## Appendix: Single-boson exchange decomposition of the full vertex

### 1. Premises and conventions

The system is a Hubbard model on $N$ sites ($N$ finite) at temperature $T=1/\beta$,

$$H=\sum_{ij\sigma}t_{ij}c^\dagger_{i\sigma}c_{j\sigma}+U\sum_i n_{i\uparrow}n_{i\downarrow}-\mu\sum_{i\sigma}n_{i\sigma},$$

with translation and SU(2) spin symmetry and no condensate; $\hbar=k_B=1$. The labels $k=(\mathbf k,\nu)$ and $q=(\mathbf q,\omega)$ combine momenta with fermionic and bosonic Matsubara frequencies, and $\sum_k$ contains the factor $T/N$. The propagator is $G(\tau)=-\langle \mathcal T c(\tau)c^\dagger(0)\rangle$.

The full vertex $F$ is defined by the connected part of the four-leg function, with the factor for total momentum and frequency conservation removed:

$$\langle c_{k\sigma}\,\bar c_{k+q,\sigma}\,c_{k'+q,\sigma'}\,\bar c_{k'\sigma'}\rangle_{\rm conn}=-G_kG_{k+q}G_{k'+q}G_{k'}\,F^{\sigma\sigma'}_{kk'q}. \tag{1}$$

To first order in the interaction, $F^{\uparrow\downarrow}=U$ and $F^{\uparrow\uparrow}=0$. The spin combinations are

$$F^{\rm ch}=F^{\uparrow\uparrow}+F^{\uparrow\downarrow},\qquad F^{\rm sp}=F^{\uparrow\uparrow}-F^{\uparrow\downarrow},\qquad F^{\rm s}_{kk'Q}=F^{\uparrow\downarrow}_{k,k',Q-k-k'}+F^{\uparrow\downarrow}_{k,Q-k',k'-k}.$$

The last one is the singlet vertex at pair momentum and frequency $Q$. The bare values are therefore

$$U^{\rm ch}=U,\qquad U^{\rm sp}=-U,\qquad U^{\rm s}=2U.$$

The triplet combination, with a minus sign in place of the plus in $F^{\rm s}$, has bare value zero.

### 2. Classification by the bare interaction

$F$ is the sum of its amputated diagrams, drawn with full propagators. The four external legs can be grouped into two pairs in three ways: ph (transfer $q$), $\overline{\rm ph}$ (transfer $k'-k$) and pp (total $k+k'+q$). A diagram is called $U$-reducible in channel $r$ if it is the bare vertex, or if removing one bare vertex separates the two leg pairs of $r$.

Take a $U$-reducible diagram other than the bare vertex. On at least one side of the removed vertex, a pair of internal lines connects it to the rest. Cutting this pair also separates the leg pairs, so the diagram is two-particle reducible in $r$. By the parquet theorem, a diagram is two-particle reducible in at most one channel. The three $U$-reducible classes thus share the bare vertex and nothing else.

Let $\nabla^r$ be the sum of the class $r$, bare vertex included, and $\varphi$ the sum of all diagrams in none of the classes. Counting the bare vertex once gives $F=\varphi+\sum_r(\nabla^r-U)+U$, hence, for each spin combination $\alpha$,

$$F^\alpha=\varphi^\alpha+\nabla^{{\rm ph},\alpha}+\nabla^{\overline{\rm ph},\alpha}+\nabla^{{\rm pp},\alpha}-2U^\alpha. \tag{2}$$

### 3. Factorisation of the reducible part

Fix $\alpha\in\{{\rm ch,sp,s}\}$ and its transfer, and read vertices as matrices in $k,k'$. The Bethe–Salpeter equation is

$$F=\Gamma+\Gamma\Pi F,\qquad \Pi^{\rm ch,sp}_k=G_kG_{k+q},\qquad \Pi^{\rm s}_k=-\tfrac12G_kG_{Q-k}, \tag{3}$$

with $\Pi$ diagonal and the factor $T/N$ included in the matrix product. The bare interaction does not depend on $k,k'$. With $\mathbf 1$ the column of ones, $\Gamma=U^\alpha\,\mathbf 1\mathbf 1^T+\tilde\Gamma$. Let $\tilde F=\tilde\Gamma+\tilde\Gamma\Pi\tilde F$ be the part of $F$ that is $U$-irreducible in this channel. Inverses below stand for their geometric series in $U$.

Moving $\tilde\Gamma\Pi F$ to the left of (3) gives

$$(1-\tilde\Gamma\Pi)F=\tilde\Gamma+U^\alpha\mathbf 1\,\ell^T,\qquad \ell^T=\mathbf 1^T(1+\Pi F).$$

Since $(1-\tilde\Gamma\Pi)^{-1}=1+\tilde F\Pi$,

$$F=\tilde F+U^\alpha\lambda\,\ell^T,\qquad \lambda=(1+\tilde F\Pi)\mathbf 1. \tag{4}$$

Inserting (4) into the definition of $\ell^T$, with $\bar\lambda^T=\mathbf 1^T(1+\Pi\tilde F)$ and $P=\mathbf 1^T\Pi\lambda$, gives $\ell^T=\bar\lambda^T+U^\alpha P\,\ell^T$. Therefore $\ell^T=\bar\lambda^T/(1-U^\alpha P)$ and

$$F=\tilde F+\nabla,\qquad \nabla=\lambda\,w\,\bar\lambda^T,\qquad w=\frac{U^\alpha}{1-U^\alpha P}. \tag{5}$$

The $U$-reducible part is a product of two fermion–boson vertices and one screened interaction.

### 4. Elimination of the irreducible quantities

Define $\chi^\alpha=-\langle\rho^\alpha\rho^{\alpha\dagger}\rangle_{\rm conn}$, Fourier transformed, with $\rho^{\rm ch}=n_\uparrow+n_\downarrow$, $\rho^{\rm sp}=n_\uparrow-n_\downarrow$ and $\rho^{\rm s}=c_\downarrow c_\uparrow$. Closing the legs of (1) gives in all three cases

$$\tfrac12\chi^\alpha=\mathbf 1^T(\Pi+\Pi F\Pi)\mathbf 1=\ell^T\Pi\mathbf 1=\frac{P}{1-U^\alpha P}.$$

For ch and sp the factor $\tfrac12$ comes from the two spin orientations, for s from the $\tfrac12$ in $\Pi^{\rm s}$. It follows that $1+\tfrac12U^\alpha\chi^\alpha=1/(1-U^\alpha P)$, and so

$$w^\alpha=U^\alpha+\tfrac12U^\alpha\chi^\alpha U^\alpha. \tag{6}$$

Acting with (5) on $\Pi\mathbf 1$ and using $\bar\lambda^T\Pi\mathbf 1=P$ gives $(1+F\Pi)\mathbf 1=\lambda(1+wP)=\lambda/(1-U^\alpha P)$, so that

$$\lambda^\alpha=\frac{(1+F\Pi)\mathbf 1}{1+\tfrac12U^\alpha\chi^\alpha},\qquad \bar\lambda^{\alpha T}=\frac{\mathbf 1^T(1+\Pi F)}{1+\tfrac12U^\alpha\chi^\alpha}. \tag{7}$$

The numerators are three-leg correlation functions divided by two propagators. Equations (6) and (7) contain neither $\Gamma$ nor $\tilde F$. Where $1+\tfrac12U^\alpha\chi^\alpha\neq0$, every $\nabla$ follows from correlation functions by multiplication and division of numbers, without inverting a Bethe–Salpeter matrix.

### 5. Assembling the channels

Exchanging the two creation legs changes the sign of the vertex. Together with SU(2) symmetry this gives

$$F^{\uparrow\uparrow}_{kk'q}=F^{\uparrow\downarrow}_{kk'q}-F^{\uparrow\downarrow}_{k,k+q,k'-k},\qquad\text{hence}\qquad F^{\uparrow\downarrow}_{kk'q}=-F^{\rm sp}_{k,k+q,k'-k}.$$

The second relation turns the $\overline{\rm ph}$ class of $F^{\uparrow\downarrow}$ into the ph class of $F^{\rm sp}$. The ph class follows from $F^{\uparrow\downarrow}=\tfrac12(F^{\rm ch}-F^{\rm sp})$. In the pp class, $F^{\uparrow\downarrow}$ is half the sum of singlet and triplet, and the triplet has no $U$-reducible part because its bare interaction is zero. With $\nabla^\alpha$ from (5) in its own transfer,

$$F^{\uparrow\downarrow}_{kk'q}=\varphi^{\uparrow\downarrow}_{kk'q}+\tfrac12(\nabla^{\rm ch}-\nabla^{\rm sp})_{kk'q}-\nabla^{\rm sp}_{k,k+q,k'-k}+\tfrac12\nabla^{\rm s}_{k,k',k+k'+q}-2U. \tag{8}$$

Since $F^{\rm sp}_{kk'q}=-F^{\uparrow\downarrow}_{k,k+q,k'-k}$ and $F^{\rm ch}=2F^{\uparrow\downarrow}+F^{\rm sp}$, the terms of (2) for the other two combinations are

$$\nabla^{\overline{\rm ph},{\rm ch}}_{kk'q}=-\tfrac12(\nabla^{\rm ch}+3\nabla^{\rm sp})_{k,k+q,k'-k},\qquad \nabla^{\overline{\rm ph},{\rm sp}}_{kk'q}=-\tfrac12(\nabla^{\rm ch}-\nabla^{\rm sp})_{k,k+q,k'-k},$$

$$\nabla^{{\rm pp},{\rm ch}}=\tfrac12\nabla^{\rm s},\qquad \nabla^{{\rm pp},{\rm sp}}=-\tfrac12\nabla^{\rm s}.$$

### 6. High-frequency behaviour

Suppose two external legs of a diagram end on the same bare vertex. Removing this vertex separates them from the other two, so the diagram is $U$-reducible. Three legs on one vertex would leave a self-energy insertion on the fourth leg, which amputation excludes. In each diagram of $\varphi$ the four legs therefore end on four different vertices.

In imaginary time such a diagram is a function of four separate times. The internal times run over $[0,\beta]$ and $G(\tau)$ is bounded, so the function is bounded and hence integrable. By the Riemann–Lebesgue lemma its Fourier coefficients vanish when the frequencies go to infinity in any direction. Order by order in $U$, all parts of $F$ that do not decay are thus contained in the $\nabla$ terms and $-2U^\alpha$.

### 7. Illustration: attractive model at zero pair frequency

Take $U<0$, $t_{ij}=0$ and $\mu=U/2$, so that each site is independent and half filled. The empty and doubly occupied states have energy 0, the two singly occupied states $-U/2$. Then

$$Z=2(1+e^{\beta U/2}),\qquad G_\nu=\frac{-i\nu}{\nu^2+U^2/4}.$$

Consider $F^{\uparrow\downarrow}$ at zero pair frequency, $\omega=-\nu-\nu'$, with $\nu'\neq\pm\nu$. Both particle–hole transfers, $\omega$ and $\nu'-\nu$, are then nonzero. Abbreviate

$$y=\frac{U^2}{4\nu^2},\qquad y'=\frac{U^2}{4\nu'^2},\qquad x=\frac{U^2}{4\nu\nu'},\qquad r=-\frac{\beta U}{Z}.$$

**Singlet term.** The pair operator commutes with $H$, so $\langle\rho^{\rm s}(\tau)\rho^{{\rm s}\dagger}\rangle=1/Z$ for all $\tau$ and $\chi^{\rm s}=-\beta/Z$ at zero frequency. Equation (6) gives $w^{\rm s}=2U(1+r)$. For $0<\tau<\beta$ the three-leg function is

$$\int_0^\beta\! d\tau'\,\langle\mathcal T c_\uparrow(\tau)c_\downarrow(0)\rho^{{\rm s}\dagger}(\tau')\rangle=\frac{\tau e^{U(\beta-\tau)/2}-(\beta-\tau)e^{U\tau/2}}{Z}.$$

Its Fourier transform, divided by $-G_\nu G_{-\nu}$, is $(1+r)-(1-r)y$. By (7),

$$\lambda^{\rm s}_\nu=1-\frac{1-r}{1+r}\,y,\qquad \tfrac12\nabla^{\rm s}=U(1+r)\lambda^{\rm s}_\nu\lambda^{\rm s}_{\nu'}.$$

**Particle–hole terms.** Each $n_\sigma$ is conserved, so $\chi^{\rm ch}$ and $\chi^{\rm sp}$ vanish at nonzero frequency and $w^{\rm ch}=-w^{\rm sp}=U$. In $\langle\mathcal T c_\uparrow(\tau)c^\dagger_\uparrow(0)n_\uparrow(\tau')\rangle$ the density is 1 for $0<\tau'<\tau$ and 0 for $\tau<\tau'<\beta$. Its transform is $(G_\nu-G_{\nu+\omega})/(i\omega)$, while $n_\downarrow$ is constant in $\tau'$ and contributes zero. Hence

$$\lambda^{\rm ch}_{\nu\omega}=\lambda^{\rm sp}_{\nu\omega}=\frac{G^{-1}_{\nu+\omega}-G^{-1}_\nu}{i\omega}=1-\frac{U^2}{4\nu(\nu+\omega)}.$$

With $\nu+\omega=-\nu'$, the ph term of (8) is $U(1+x)^2$ and the $\overline{\rm ph}$ term is $U(1-x)^2$.

**Full vertex.** Let $t_1>t_2>t_3$ be the ordered values of $\tau_1,\tau_2,\tau_3\in(0,\beta)$ and $s=t_1-t_2+t_3$. Each operator switches the site between energies 0 and $-U/2$, and one initial state contributes for each time ordering:

$$\langle\mathcal T c_\uparrow(\tau_1)c^\dagger_\uparrow(\tau_2)c_\downarrow(\tau_3)c^\dagger_\downarrow(0)\rangle=\frac1Z\begin{cases}e^{Us/2},&\tau_1>\tau_2,\\-e^{U(\beta-s)/2},&\tau_1<\tau_2.\end{cases}$$

Integrating with $e^{i(\nu\tau_1+\nu'\tau_2-\nu\tau_3)}$ over the six orderings and dividing by $-G_\nu G_{-\nu}G_{\nu'}G_{-\nu'}$ gives

$$F^{\uparrow\downarrow}=U\left[1-y-y'-3yy'+r(1+y)(1+y')\right].$$

Subtracting the boson terms according to (8), with $x^2=yy'$, leaves

$$\varphi^{\uparrow\downarrow}=-2U\,\frac{3+r}{1+r}\,yy'.$$

The constant and the terms linear in $y$ or $y'$ have cancelled, so $\varphi$ vanishes when either frequency becomes large, as Section 6 requires.

**Numbers.** With energies in units of $|U|$, so $U=$ −1, and an assumed temperature $T=$ 0.2, the frequencies $\nu=\pi T$ and $\nu'=3\pi T$ give $r=$ 2.310 and

- singlet exchange, $\tfrac12\nabla^{\rm s}$: -4.255
- ph exchange: -1.467
- $\overline{\rm ph}$ exchange: -0.622
- double-counting term, $-2U$: 2.000
- $U$-irreducible rest, $\varphi^{\uparrow\downarrow}$: 0.143
- sum, $F^{\uparrow\downarrow}$: -4.202

The singlet term is larger in magnitude than the two particle–hole terms together, and it carries the pairing enhancement $1+r=$ 3.310 of the bare attraction.

The plot below shows the magnitudes of $F^{\uparrow\downarrow}$ and $\varphi^{\uparrow\downarrow}$ against $\nu'$ for $U=$ −1, $T=$ 0.2 and fixed $\nu=\pi T$; the Matsubara frequencies are the odd values of $\nu'/(\pi T)$, and the lines interpolate between them. The full vertex stays nearly constant as $\nu'$ grows, whereas the $U$-irreducible rest falls off as $1/\nu'^2$.

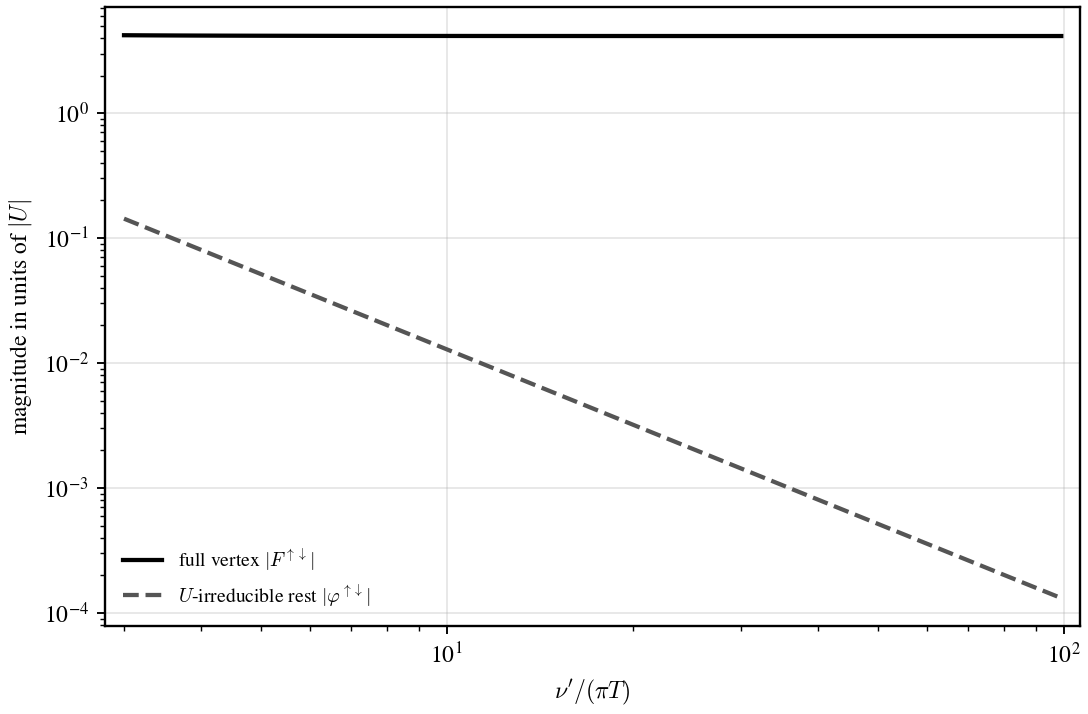

